Take a memory cell of hafnium oxide, parked at an intermediate conductance. An oxygen vacancy can hop one way and reconnect the filament, which is exit 1, or hop the other way and widen the gap, exit 2. The final current tells you which it was. You run a thousand trials, sort the waits by exit, and average each group. Most people expect two averages, one lifetime per pathway, with the slow pathway showing the long waits.

Here is that expectation on the left, and on the right what a rate model gives for identical cells with two constant exit rates. The barriers behind those rates are rough values for this oxide.

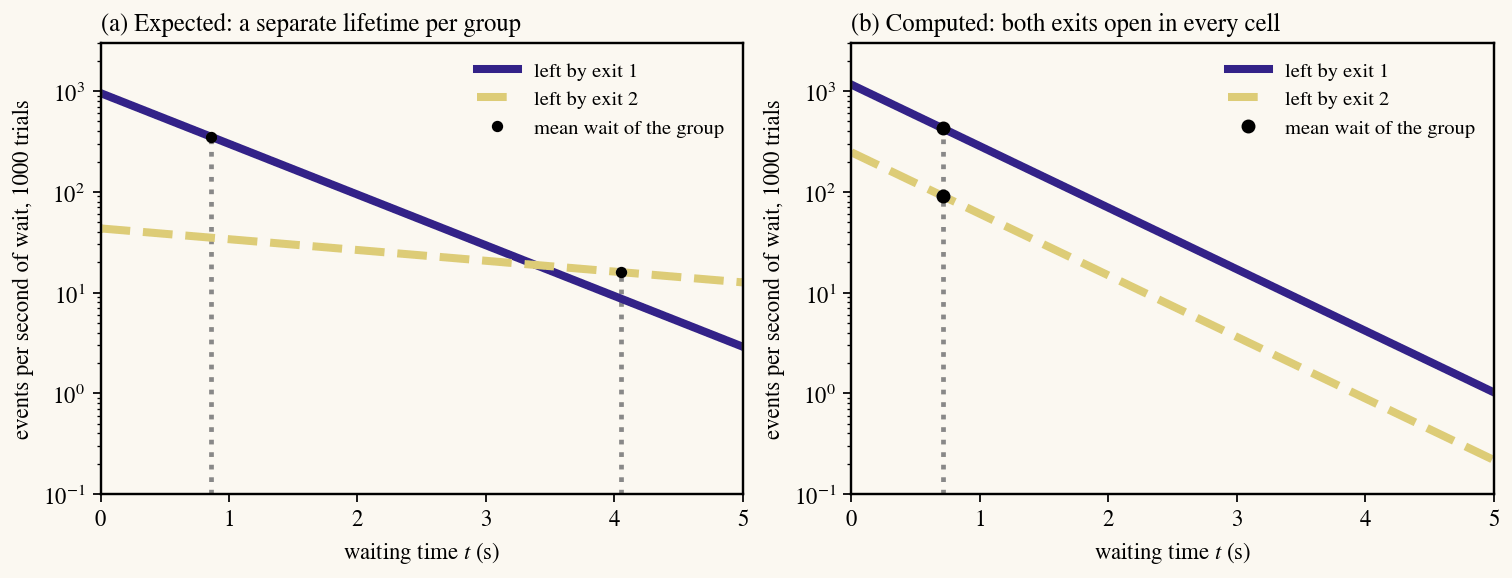

Start with the black dots. On the left there are two mean waits, far apart. On the right, both dots stand on one dotted line. Follow it down to the time axis and read the value: it is shorter than either wait on the left. The slow exit's events come just as early as the fast exit's.

Where did the late ones go? Stay with the dashed line on the right and go to its left edge. At time zero all thousand cells are waiting, and exit 2 takes about 250 per second. So each waiting cell has a rate of 0.25 per second through exit 2. Now slide along to four seconds. The dashed line has dropped to about 0.9 events per second. Divide by 0.25, and fewer than four cells are still waiting. Exit 2 is as open as it ever was, but the cells have gone, most of them through exit 1.

That is why the lines are parallel. Both exits draw on one shrinking population, and it shrinks at the sum of the two rates. Check it yourselves: add the two starting heights, divide by a thousand, take the inverse. You should land on the dotted line.

The slow pathway's own lifetime is still in this panel, in the height of its line. Invert 0.25 per second and you get four seconds. Look left: there is the right-hand dot of panel (a). That is the mean wait you would measure with exit 1 closed, provided closing it left the other rate alone.

The left panel does describe a possible experiment: two kinds of cell, each with a single exit. Parallel lines, though, don't prove competition, since two one-exit kinds that happened to share the same total rate would draw them too.

So if you have reason to believe that your cells are alike and both exits are open, take the number of exit-2 events and divide by the time spent waiting in *all* trials, including those that ended through exit 1. Those cells were exposed to exit 2 as well, for as long as they waited.